Product of tensor operators within one system, closure, and two-photon amplitudes in hydrogen

1. Conventions and statement

Angular momenta are in units of ħ, [j] = 2j + 1, and the Clebsch–Gordan coefficients ⟨j₁ m₁ j₂ m₂|j m⟩ carry Condon–Shortley phases. The states |a j m⟩ form a complete orthonormal set. The letter a stands for all further labels, and sums over it include integrals over continua. Tensor ranks are integers. Reduced matrix elements are defined by the Wigner–Eckart theorem in the form

⟨a j m|T^k_q|a′ j′ m′⟩ = ⟨j′ m′ k q|j m⟩ ⟨a j‖T^k‖a′ j′⟩/√[j].  (1)

A vector has the spherical components V₀ = V_z and V_±1 = ∓(V_x ± iV_y)/√2. The coupled product of two tensors is

[T^k₁ × U^k₂]^K_Q = Σ(q₁, q₂) ⟨k₁ q₁ k₂ q₂|K Q⟩ T^k₁_q₁ U^k₂_q₂.  (2)

Theorem. Let T and U act on the same system, and let the sum over intermediate states converge. Whether or not T and U commute,

⟨a j‖[T^k₁ × U^k₂]^K‖a′ j′⟩ = (−1)^(j+j′+K) √[K] Σ(a″, j″) {k₁ k₂ K; j′ j j″} ⟨a j‖T^k₁‖a″ j″⟩ ⟨a″ j″‖U^k₂‖a′ j′⟩.  (3)

The braces denote a 6j symbol, with its upper row before the semicolon.

Two special products. For the angular momentum J, and for the functions of direction C^k_q = √(4π/[k]) Y_kq,

[J × J]¹ = −J/√2,  (4)

[C^k₁ × C^k₂]^K = ⟨k₁ 0 k₂ 0|K 0⟩ C^K.  (5)

2. Proof

Take the matrix element of (2) between ⟨a j m| and |a′ j′ m′⟩, and insert the closure relation Σ|a″ j″ m″⟩⟨a″ j″ m″| = 1 between T and U. Apply (1) to both factors. Each pair of reduced elements in (3) is then multiplied by Γ/√([j][j″]), where

Γ = Σ(q₁, q₂, m″) ⟨j′ m′ k₂ q₂|j″ m″⟩ ⟨j″ m″ k₁ q₁|j m⟩ ⟨k₁ q₁ k₂ q₂|K Q⟩.

Interchanging k₁ and k₂ in the last coefficient gives the phase (−1)^(k₁+k₂−K). The remaining sum is the overlap of two states of three angular momenta. In one, j′ and k₂ are coupled to j″, and then k₁ is added to give j, m. In the other, k₂ and k₁ are coupled to K, Q and multiplied by |j′ m′⟩. By the definition of the 6j symbol as a recoupling coefficient, this overlap is

⟨j′ m′ K Q|j m⟩ (−1)^(j′+k₂+k₁+j) √([j″][K]) {j′ k₂ j″; k₁ j K}.

For integer ranks the two phases combine to (−1)^(j+j′+K). Exchanging upper and lower entries in the first and third columns leaves the 6j symbol unchanged and brings it to the form in (3). The factor √[j″] cancels, and ⟨j′ m′ K Q|j m⟩/√[j] is the factor that (1) removes. This proves (3).

For (4), J is diagonal in a and j, with ⟨j‖J‖j⟩ = √N and N = j(j + 1)(2j + 1). One term of (3) survives. For j > 0 its 6j symbol is {1 1 1; j j j} = (−1)^(2j)/√(6N), so the reduced element of the product is −√3 N/√(6N) = −√(N/2). For j = 0 both sides of (4) vanish. By (1), equal reduced elements imply equal operators.

For (5), the left side is a function of direction that transforms with rank K, hence a multiple of C^K. On the z axis C^k_q = δ_q0, so (2) fixes the multiple as ⟨k₁ 0 k₂ 0|K 0⟩. The integral of three spherical harmonics gives

⟨l‖C^k‖l′⟩ = √[l′] ⟨l′ 0 k 0|l 0⟩,  (6)

and with these elements (5) evaluates the sum over intermediate orbital momenta in (3) in closed form.

3. Two-photon strengths in hydrogen

The atom is nonrelativistic and spinless, with a fixed nucleus. Atomic units are used, with length a₀ and energy E_h, so the levels are E_n = −1/(2n²). Two photons of equal frequency are absorbed from one field with complex unit polarisation vector e. The interaction is taken in the electric dipole approximation and in second order of perturbation theory.

Let x be the position vector, with x_q = r C¹_q. The amplitude from 1s to the sublevel m of a final level f with orbital momentum l is

A_m = ⟨f m|(e·x) G (e·x)|1s⟩,  G = (H − E)⁻¹.

Here H is the atomic Hamiltonian and E lies midway between the initial and final energies: E = −5/16 for 2s and E = −5/18 for 3d. By the golden rule, the excitation rate is proportional to the squared intensity times the strength S = Σ(m) |A_m|².

Define the radial sums over all p states, bound and free,

R_f = Σ(n) t_n/(E_n − E),  t_n = ⟨f|r|np⟩⟨np|r|1s⟩,  (7)

with real radial functions that are positive near the origin. The indices s and d denote f = 2s and f = 3d. For the polarisation e = (cos χ, i sin χ, 0), with ellipticity angle |χ| ≤ π/4, put λ = |e·e|² = cos²2χ. Linear light has λ = 1 and circular light λ = 0.

Result.

S_s = λ R_s²/9,  S_d = 2(3 − λ) R_d²/45.  (8)

Proof. G commutes with rotations, so Gx is a vector operator. Put X^K = [x × Gx]^K. The orthogonality of the Clebsch–Gordan coefficients gives

(e·x) G (e·x) = Σ(K, Q) (−1)^(K+Q) [e × e]^K_−Q X^K_Q.

Apply (3) with j′ = 0. The triangle conditions force j″ = 1 and K = l, and {1 1 l; 0 l 1} = (−1)^l/√(3[l]). From (6), ⟨1‖C¹‖0⟩ = 1, ⟨0‖C¹‖1⟩ = −1 and ⟨2‖C¹‖1⟩ = √2. Therefore

⟨2s‖X⁰‖1s⟩ = −R_s/√3,  ⟨3d‖X²‖1s⟩ = √(2/3) R_d.  (9)

By (1), the strength is the square of this reduced element, divided by [l] and multiplied by Σ(Q) |[e × e]^l_Q|².

The coupling (2) is unitary, so these polarisation weights add up to 1 over K = 0, 1, 2. The scalar [e × e]⁰ = −e·e/√3 has weight λ/3. The antisymmetric part K = 1 vanishes, which leaves 1 − λ/3 for K = 2. Multiplying the weights by R_s²/3 and 2R_d²/15 gives (8).

4. Inverse problem

Data. The strengths below are made for the exercise and rounded as readings, in units of a₀⁴/E_h². Each line is recorded with linear light and with elliptical light of unknown χ, the same for both lines.

1s–2s, linear: y₁ = 62.4
1s–2s, elliptical: y₂ = 25.2
1s–3d, linear: y₃ = 34.1
1s–3d, elliptical: y₄ = 45.3

The readings have independent errors with relative standard deviation ε = 0.02. The unknowns are R_s, R_d and χ. The strengths (8) are even in each of them, so the data determine their magnitudes and leave their signs open.

Solution. Each line gives its own estimate of λ,

λ_s = y₂/y₁,  λ_d = 3 − 2y₄/y₃.  (10)

To first order in ε, their combination of least variance is

λ = wλ_s + (1 − w)λ_d,  w = (3 − λ_s)²/(λ_s² + (3 − λ_s)²).  (11)

The remaining parameters follow as

|R_s| = 3 (y₁y₂/λ)^(1/4),
|R_d| = (45² y₃y₄/(8(3 − λ)))^(1/4),
|χ| = ½ arccos √λ.  (12)

With D = √(λ² + (3 − λ)²), the first-order standard deviations are

σ_λ = √2 ε λ(3 − λ)/D,
σ(R_s)/|R_s| = ¼ √(2ε² + σ_λ²/λ²),
σ(R_d)/|R_d| = ¼ √(2ε² + σ_λ²/(3 − λ)²),
σ_χ = σ_λ/(4√(λ(1 − λ))),  (13)

where σ_χ is in radians and 0 < λ < 1.

The data give λ_s = 0.404, λ_d = 0.343 and w = 0.976, and then

λ = 0.402 ± 0.011,
|χ| = 25.3° ± 0.3°,
|R_s| = (23.72 ± 0.24) a₀²/E_h,
|R_d| = (19.70 ± 0.14) a₀²/E_h.

Derivation of the estimates. By (8), error-free readings would be

y₁ = R_s²/9,  y₂ = λR_s²/9,  y₃ = 4R_d²/45,  y₄ = 2(3 − λ)R_d²/45.

The ratios within each line contain no radial sum and give (10). The products y₁y₂ = λR_s⁴/81 and y₃y₄ = 8(3 − λ)R_d⁴/45² give the radial sums in (12).

Derivation of the errors. Let δ_i be the relative error of y_i. The δ_i are independent, each with variance ε². Differentiating (10) gives

δλ_s = λ(δ₂ − δ₁),  δλ_d = −(3 − λ)(δ₄ − δ₃).

These two errors are independent, with variances 2ε²λ² and 2ε²(3 − λ)². The 2s line thus fixes λ more precisely than the 3d line, by the factor (3 − λ)/λ = 6.5.

A weighted mean has the variance 2ε²(w²λ² + (1 − w)²(3 − λ)²). This is least at w = (3 − λ)²/D², where it equals σ_λ² of (13). An error in w multiplies λ_s − λ_d, which is itself of first order. The weight may therefore be evaluated at λ_s, as in (11).

Differentiating (12) gives

δ|R_s|/|R_s| = ¼ (δ₁ + δ₂ − δλ/λ),
δ|R_d|/|R_d| = ¼ (δ₃ + δ₄ + δλ/(3 − λ)).

The sum and the difference of two independent errors of equal variance are uncorrelated. Since δλ is built from differences, it is uncorrelated with δ₁ + δ₂ and with δ₃ + δ₄. The variances therefore add, which gives the second and third lines of (13). The last line follows from |dλ/dχ| = 4√(λ(1 − λ)).

A calibration factor 1 + η common to both readings of one line cancels in (10). It leaves λ and χ unchanged and multiplies the |R_f| of that line by √(1 + η).

Consistency. Four readings and three parameters leave one condition, λ_s = λ_d, or

y₂/y₁ + 2y₄/y₃ = 3.

It contains neither the radial sums nor χ, so it tests the polarisation weights of ranks 0 and 2. The data give 3.061 for the left side, whose standard deviation is √2 εD = 0.074. The condition is met within one standard deviation.

5. Closure and the mean energy denominator

Result. The inferred values of |R_f| require terms of both signs in each of the sums (7).

Proof. Replace G by a constant 1/Δ. By (5), X^K then becomes ⟨1 0 1 0|K 0⟩ r² C^K/Δ. The coefficient is −1/√3 for K = 0 and √(2/3) for K = 2, and ⟨l‖C^l‖0⟩ = 1. This reproduces (9) with R_f replaced by W_f/Δ, where

W_f = ⟨f|r²|1s⟩ = Σ(n) t_n.

The second equality is the closure relation of the radial p functions. The constant that reproduces the amplitude is thus Δ_f = W_f/R_f, and its relative error is that of R_f.

The normalised radial functions, multiplied by r, are

u_1s = 2r exp(−r),
u_2s = r(1 − r/2) exp(−r/2)/√2,
u_3d = 4r³ exp(−r/3)/(81√30).

Integration gives W_s = −2.980 a₀² and W_d = 1.733 a₀². With the inferred radial sums,

|Δ_s| = (0.1256 ± 0.0012) E_h,
|Δ_d| = (0.0880 ± 0.0006) E_h.

Every denominator in (7) is positive and at least E₂ − E, which is 0.1875 E_h for the 2s line and 0.1528 E_h for the 3d line. If all t_n of a line had one sign, then |R_f| ≤ |W_f|/(E₂ − E), that is, |Δ_f| ≥ E₂ − E. Both inferred values lie below this bound by more than ten standard deviations. Hence the t_n differ in sign, and no constant chosen within the range of the actual denominators reproduces either amplitude.

6. Direct evaluation of the radial sums

Result. Put κ = √(−2E) and ρ = 2κr, and let φ_ν = ρ² exp(−ρ/2) L_ν^(3)(ρ) be the Coulomb Sturmian functions, with L_ν^(3) the generalised Laguerre polynomial of degree ν = 0, 1, 2, … Then

R_f = Σ(ν) ν! B_ν(f) B_ν(1s)/((ν + 3)! (κ(ν + 2) − 1)),  B_ν(f) = ∫ φ_ν r u_f dr,  (14)

with integrals from 0 to ∞.

Proof. The radial Hamiltonian for p states is h = −½ d²/dr² + 1/r² − 1/r. By (7), R_f = ∫ u_f r v dr, where v is the regular, decaying solution of (h − E)v = r u_1s. The φ_ν form a complete set, and Laguerre's equation and orthogonality relation give

(h − E)φ_ν = (κ(ν + 2) − 1) φ_ν/r,  ∫ φ_ν φ_μ dr/r = δ_νμ (ν + 3)!/ν!.

Expand v in the φ_ν and project the equation on φ_μ. This fixes each coefficient separately and yields (14).

Twelve terms of (14) give R_s = -23.56 a₀²/E_h and R_d = 19.73 a₀²/E_h, and ten terms give the same digits. Both magnitudes lie within one standard deviation of those inferred from the readings. The direct sums also supply the signs that the strengths leave open: R_s is negative and R_d is positive, so both mean denominators Δ_f are positive.

The 2s strength falls to zero as the light goes from linear to circular, while the 3d strength rises by a factor 3/2, and all four readings lie close to the curves. The curves are the strengths (8) against |χ|, with R_s and R_d fixed at the values from (14). The linear readings are placed at χ = 0 and the elliptical ones at the inferred |χ| = 25.3°.

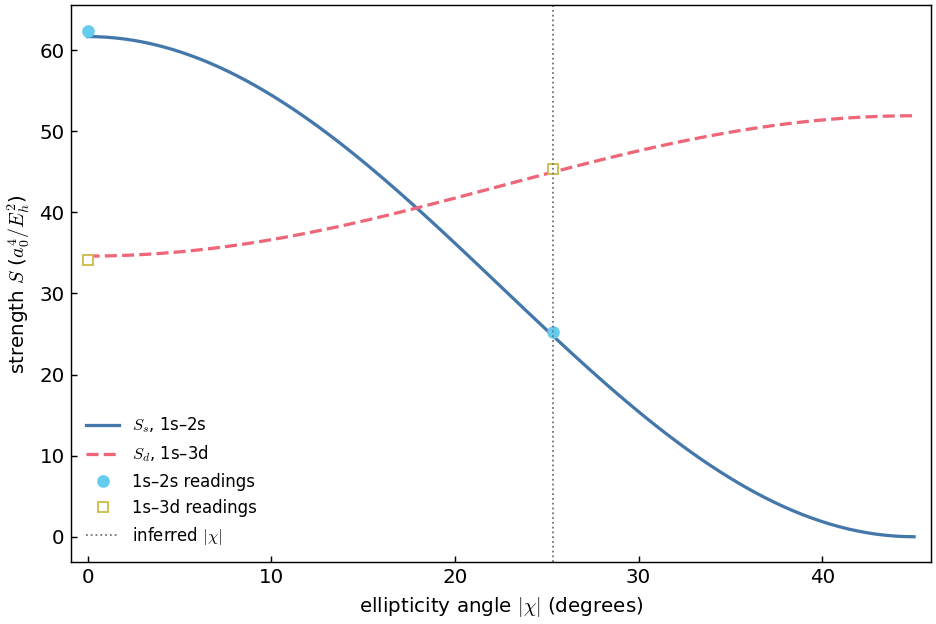

